How far does a sloping plasma sheath tilt the floor of a deep silicon via?

QUESTION

I am etching a via of depth H = 50 µm in silicon by alternating etch and passivation steps. The via sits near the clamp ring, where the sheath thickness s changes along the wafer with slope ds/dx = 0.03. The wafer itself is flat there.

I have two arguments that contradict each other. First: an ion leaves the sheath edge along the edge's normal, so it should arrive with a tilt equal to the slope, 0.03 rad. Second: the wafer is an equipotential, so the field at its surface is perpendicular to it, and the tilt should be zero.

Which is right, towards which side do the ions lean, and how far does the via floor move? My budget for the floor shift is 0.5 µm, so I would also like to know what slope that allows. I don't trust my factors, so a check by a second method would help.

ANSWER

Neither. For a collisionless Child-law sheath and ions that start with vanishing speed, the tilt at the wafer is

θ = (3/5) ds/dx, towards the thicker side,

and the floor of a via of depth H moves by Hθ towards that side. For your values this gives θ = 0.0180 rad, or 1.03 degrees, and a floor shift of 0.900 µm.

Both of your arguments describe a direction correctly, but at the wrong place or for the wrong quantity. The ion does start along the edge normal, and the field does become perpendicular at the wafer. The ion's direction there is set by the velocity it has collected on the whole way down.

THE MODEL

Let x run along the wafer towards the thicker side, and let z be the height above the wafer. The wafer is the plane z = 0 and the sheath edge is the surface z = s(x). Write s′ for ds/dx, with s′ > 0 along the ion's path.

The sheath edge is at potential 0 and the wafer at −V, with V > 0 steady and the same at every x. An ion has mass M and charge q > 0. Define the fraction of the local sheath that lies above the ion:

u = 1 − z/s(x).

So u = 0 at the edge and u = 1 at the wafer. The Child-law potential with the local thickness is

φ(x,z) = −V u^(4/3).

"Slowly varying" means that |s′| is at most a small number ε and that s s″ is of order ε². More generally, each further derivative of s along x brings another factor ε/s. I keep the first order in ε.

This potential fits Poisson's equation to that order. With v₀ = √(2qV/M), energy conservation gives the ion speed v = v₀ u^(2/3). The vertical part of Poisson's equation gives the charge density

ρ = (4/9) ε₀ V u^(−2/3)/s²,

where ε₀ is the vacuum permittivity. The current density J = ρv is then

J = (4/9) ε₀ V v₀/s²,

which does not depend on height, as a steady vertical flow requires. The term ∂²φ/∂x² and the divergence of the lateral ion flow each contain two factors ε, so they drop out at first order.

The last formula also says what a sloping sheath means at uniform V: the product J s² is the same at every x. The ion current density falls towards the thicker side, at the relative rate 2s′/s.

The field components follow by differentiating φ, with ∂u/∂x = (1 − u)s′/s and ∂u/∂z = −1/s:

E_x = (4/3)(V/s) u^(1/3) (1 − u) s′
E_z = −(4/3)(V/s) u^(1/3)

Their ratio is E_x/|E_z| = (1 − u)s′. It equals s′ at the edge and 0 at the wafer, and it is positive in between, so the lateral force points to the thicker side.

Release each ion from the edge with the same small speed along the downward edge normal, and then let that speed go to zero. Let w be the downward speed, v_x the lateral speed and r = v_x/w. At release r = s′. After that, the lateral and downward accelerations have a ratio between 0 and the largest s′ on the path. Hence r also stays between 0 and that largest s′, so r is of order ε all the way down.

This bound gives two facts. From v² = w² + v_x², the downward speed is

w = v₀ u^(2/3)/√(1 + r²),

which differs from v₀ u^(2/3) at second order. And differentiating u along the path gives

du/dt = (w/s)[1 + (1 − u) s′ r],

where the extra term is again of second order. The lateral displacement is of order εs, so the value of s that the ion meets changes by order ε²s. At first order s and s′ can therefore be held fixed during one fall.

DERIVATION 1: FOLLOW ONE ION IN TIME

The plan is to find the vertical fall as a function of time, and then to add up the lateral force.

Step 1. The vertical fall. At first order,

du/dt = (v₀/s) u^(2/3).

Separate the variables. The integral of u^(−2/3) from 0 to u is 3u^(1/3), so

3u^(1/3) = v₀t/s.

The fall lasts T = 3s/v₀. With the scaled time τ = t/T, which runs from 0 to 1, the fall is

u = τ³.

This is the motion reached in the limit of vanishing starting speed.

Step 2. The lateral acceleration. It is qE_x/M. Insert qV/M = v₀²/2, u^(1/3) = τ and u = τ³:

dv_x/dt = (2/3)(v₀²/s) s′ τ(1 − τ³).

The factor τ comes from the field strength, which grows from zero at the edge. The factor 1 − τ³ comes from the equipotentials, which flatten towards the wafer.

Step 3. The lateral speed. Since dt = (3s/v₀)dτ, the thickness s cancels:

dv_x = 2v₀ s′ τ(1 − τ³)dτ.

The lateral speed at release vanishes in the limit, so integration from 0 to τ gives

v_x(τ) = v₀ s′ [τ² − (2/5)τ⁵].

Step 4. The arrival. At τ = 1,

v_x = v₀ s′ (1 − 2/5) = (3/5) v₀ s′.

The downward speed there is v₀ at first order. The tilt θ from the wafer normal obeys tan θ = v_x/w, and tan θ = θ at first order, so

θ = (3/5) s′.

The positive sign means a lean towards +x, the thicker side. The ion's mass, its charge and the sheath voltage have cancelled.

Step 5. The via floor. Take the inside of the via to be free of fields. An ion that enters at the centre of the opening reaches depth H after the time H/v₀. Meanwhile it moves sideways by

Δ = v_x H/v₀ = (3/5) H s′ = Hθ.

The same calculation shows how your two arguments fit together. The downward speed at time τ is v₀τ², so the tilt on the way down is

r = s′[1 − (2/5)u].

For your slope the ion's tilt is

- at the edge (u = 0): 0.03 rad
- halfway down (u = 1/2): 0.0240 rad
- at the wafer (u = 1): 0.0180 rad

The first value is the edge normal. The tilt then shrinks because the ion gains downward speed at a greater relative rate than lateral speed. It does not reach zero, because the lateral force never points back.

The tilt of the ion's velocity is compared with the tilt of the field, from the sheath edge (u = 0) to the wafer (u = 1), for s′ = 0.03. Both start at the edge normal, but the field becomes perpendicular to the wafer while the ion still arrives with a tilt of 0.0180 rad.

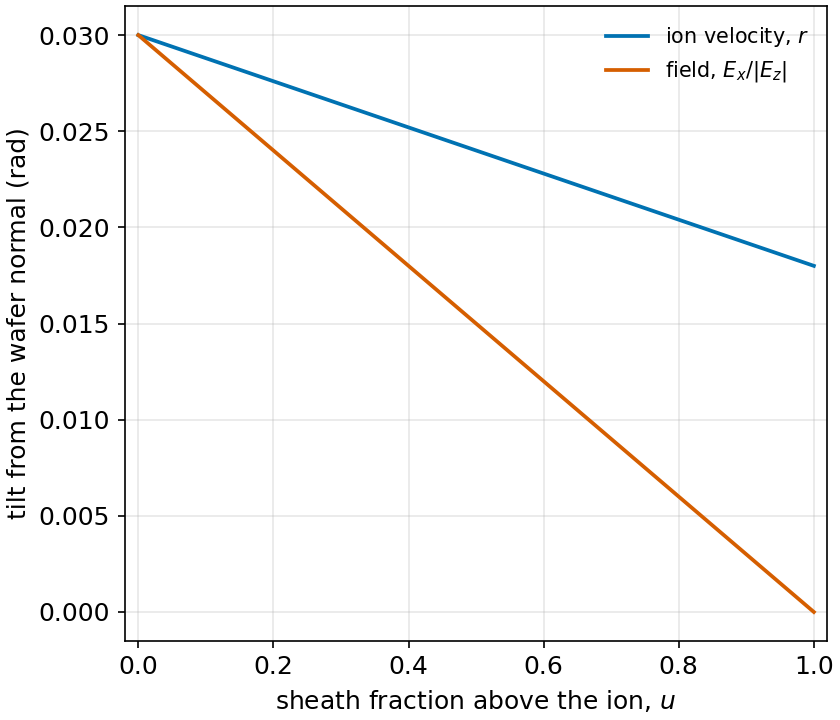

One more integration gives the sideways displacement inside the sheath:

x(T) − x(0) = 3s s′ ∫₀¹ [τ² − (2/5)τ⁵]dτ = (4/5) s s′.

Over this distance s changes by the fraction (4/5)s′². For your slope that is 7.20 × 10⁻⁴, which shows the size of the change in s that was dropped during the fall.

DERIVATION 2: COMPARE THE ACTION OF NEIGHBOURING IONS

This route does not integrate the lateral force and needs no time of flight. It computes one scalar for each landing point and differentiates it along the wafer.

Step 1. A rule for neighbouring paths. For a path from the sheath edge to the wafer, define the action

S = ∫ p·dr,

where p = Mv is the momentum. Compare two neighbouring paths that both obey Newton's law. The difference in S is

δS = ∫ (δp·dr + p·dδr).

Integrate the second term by parts:

δS = p_f·δr_f − p_i·δr_i + ∫ (δp·dr − dp·δr),

where i marks the start and f the landing point. Along a path dr = (p/M)dt and dp = −∇U dt, with the potential energy U = qφ. The remaining integrand becomes

(p·δp/M + ∇U·δr)dt = δE dt,

where E is here the total energy. All ions start at the same potential with the same speed, so δE = 0 and the integral vanishes.

Step 2. The starting term. The ions start along the edge normal, while δr_i lies along the edge. Hence p_i·δr_i = 0. In the limit of vanishing starting speed p_i itself goes to zero as well. What remains is

δS = p_f·δr_f.

Let the landing point move along the wafer by δx. Then

p_x = dS/dx at the wafer.

The lateral momentum on arrival is the slope of S along the wafer. This requires one path to each landing point. The landing point differs from the starting point by a displacement of order εs that itself varies slowly. Its derivative along x is of order ε², so neighbouring paths keep their order and do not cross.

Step 3. The value of S. Momentum and path are parallel, so S = ∫ Mv dl, with dl the element of path length. Three replacements hold up to second order in ε:

- dl = |dz|√(1 + r²) becomes |dz|.
- |dz| becomes s du.
- s along the path becomes s at the landing point x.

With v = v₀u^(2/3) the action is

S(x) = M v₀ s(x) ∫₀¹ u^(2/3)du = (3/5) M v₀ s(x).

Its relative error is of order ε² and varies slowly along x. Differentiation adds another factor ε to that error, so it does not enter p_x at first order.

Step 4. The tilt. V is uniform along the wafer, and so is v₀. Therefore

p_x = dS/dx = (3/5) M v₀ s′.

The downward momentum is Mv₀ at first order. The ratio is

θ = (3/5) s′.

The direction can be read off from S: the action is larger where the sheath is thicker, so p_x points to the thicker side.

Step 5. The via floor. Without a field inside the via, the momentum keeps its direction. Let etch cycle number k deepen the via by h_k, and let the floor advance along the ion direction. The centre of the floor then moves sideways by h_k p_x/(Mv₀) = h_k θ in that cycle. The depths h_k add up to H, so the total shift is

Δ = θ Σ h_k = Hθ.

This route also explains the number 3/5. It is the mean of v/v₀ over the distance across the sheath, since ∫₀¹ u^(2/3)du = 3/5. A different charge profile changes the number through this mean. With a uniform charge density, for example, and zero field at the edge, the potential is −Vu² and the speed is v₀u. The mean is then 1/2, and the tilt would be s′/2.

A CROSS-CHECK ABOVE THE WAFER

The two routes can be compared at any height. Stop the action integral at height z instead of at the wafer:

S(x,z) = (3/5) M v₀ s(x) u^(5/3), with u = 1 − z/s(x).

Differentiate at fixed z, using ∂u/∂x = (1 − u)s′/s:

∂S/∂x = M v₀ s′ [(3/5)u^(5/3) + u^(2/3)(1 − u)]
= M v₀ s′ [u^(2/3) − (2/5)u^(5/3)].

With u = τ³ this is M times the lateral speed v_x(τ) found in Derivation 1. The routes agree along the whole fall.

YOUR VIA

With H = 50 µm and s′ = 0.03:

- Tilt: θ = (3/5)s′ = 0.0180 rad
- Floor shift: Δ = Hθ = 0.900 µm, towards the thicker side
- Shift if the ions kept the direction of the edge normal: Hs′ = 1.50 µm

The shift exceeds your budget of 0.5 µm. Solving Δ = (3/5)Hs′ for the slope gives the largest slope that meets it:

s′ = 5Δ/(3H) = 0.0167.

The thickness s does not enter these results. It does enter the current gradient that belongs to the slope. For an assumed local thickness of 1 mm, the relation J s² = constant gives a relative fall of the ion current density of 2s′/s = 6 percent per mm towards the thicker side. In the same model an ion drifts sideways by (4/5)s s′ = 24 µm while it crosses the sheath. That drift selects where on the edge the ion came from. It is not part of the floor shift, which is measured from the opening of the via.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

- The wafer is flat, and the wafer and the sheath edge are equipotentials with a steady voltage V between them.
- The potential at each x is the Child-law potential for the local thickness s(x), and s varies slowly in the sense defined above.
- Ions cross the sheath without collisions, feel no magnetic force, and start with vanishing speed.
- The via does not disturb the sheath above it and has no field inside. The slope stays the same during the etch, and the floor follows the ion direction.

Derivation 1 also needs the lateral field at every height and the ion's position as a function of time. It follows a single ion, so it makes no use of what neighbouring ions do.

Derivation 2 needs a whole family of neighbouring ions. They must have the same total energy, move in a static potential, and reach the wafer without crossing. Their starting momentum must vanish or be normal to the edge. In return, beyond the bound on r from the model section, it needs the speed as a function of u and the slope of s, but no integration of the lateral field and no time of flight.